**Problem.** The stretching force constant of HF near its equilibrium bond length $R_0$ is found from three energies $E$:

$$k \approx \frac{E(R_0+h)-2E(R_0)+E(R_0-h)}{h^2}$$

The energies are Hartree–Fock plus a singles correction from an auxiliary basis (CABS). An overlap threshold, deliberately placed for this exercise, admits one extra auxiliary function as the bond lengthens, lowering the energy abruptly by $\delta$.

In the figure, A keeps the auxiliary space fixed. In B the function enters just right of the central geometry, in C just left of it, in both cases less than 0.01 Å away, so every plotted stencil spans the step. Take $k = 70$ eV/Å$^2$. For which plotted $h$ is the formula good to 1 %, and how small must $\delta$ be for some plotted $h$ to work whichever side the function enters?

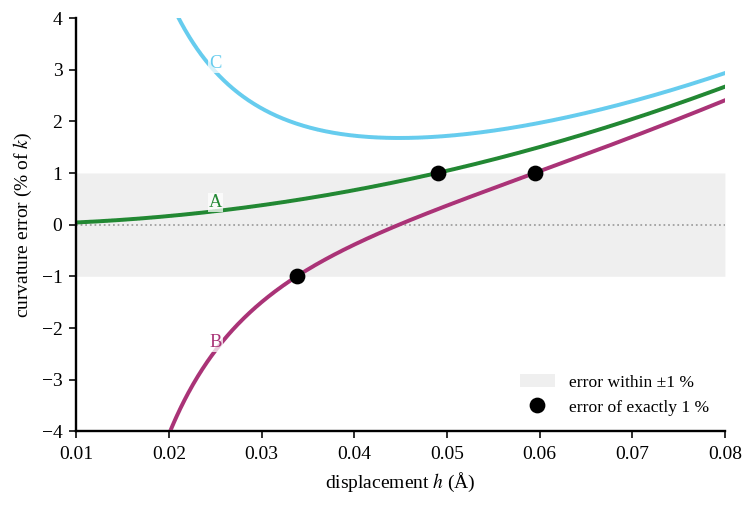

**Solution.**

*1. Error model.* The smooth part of the energy gives a truncation error $Ch^2$, with $C$ a constant. In B only the right-hand point is lowered, which adds $-\delta/h^2$. In C the centre and right-hand points are both lowered, which adds $-\delta/h^2 + 2\delta/h^2 = +\delta/h^2$.

*2. Range.* Use the black points as limits. With a fixed space, every plotted $h$ up to about 0.049 Å qualifies. B has a window instead, from about 0.034 to 0.060 Å; it reaches further than A because the two errors partly cancel. C stays above the grey band throughout: no plotted displacement qualifies.

*3. Size of the step.* Half the vertical distance between C and B is the step error alone. At $h = 0.03$ Å the curves read about 2.25 % and −1.5 %, so

$$\delta \approx \frac{0.0225+0.015}{2}\times 70 \times (0.03)^2 \approx 1.2\times10^{-3}\ \text{eV}.$$

*4. The best case for C.* Find where B crosses the dotted line, then go straight up to C. You land on its minimum. Both features require $Ch^2 = \delta/h^2$: equal errors cancel in B, while in C their sum is smallest, at $2\sqrt{C\delta}$. The height of C there is thus twice that of A.

*5. Tolerable step.* For C's minimum to just touch the grey band, truncation and step must contribute 0.5 % each. Curve A reaches 0.5 % near $h = 0.035$ Å, so

$$\delta_{\max} \approx 0.005\times 70\times(0.035)^2 \approx 4\times10^{-4}\ \text{eV},$$

about a third of the present step.

**Result.** The three-point formula is safe up to about 0.05 Å if all three energies share one auxiliary space, whether because the space is fixed or because $h$ is too short to reach the step. If the stencil spans the step, and the side is unknown, no $h$ guarantees 1 % until $\delta$ falls to about 0.4 meV. These limits assume a constant $\delta$ and a purely quadratic truncation error, extrapolated from calculations at $h = 0.001$ and 0.005 Å.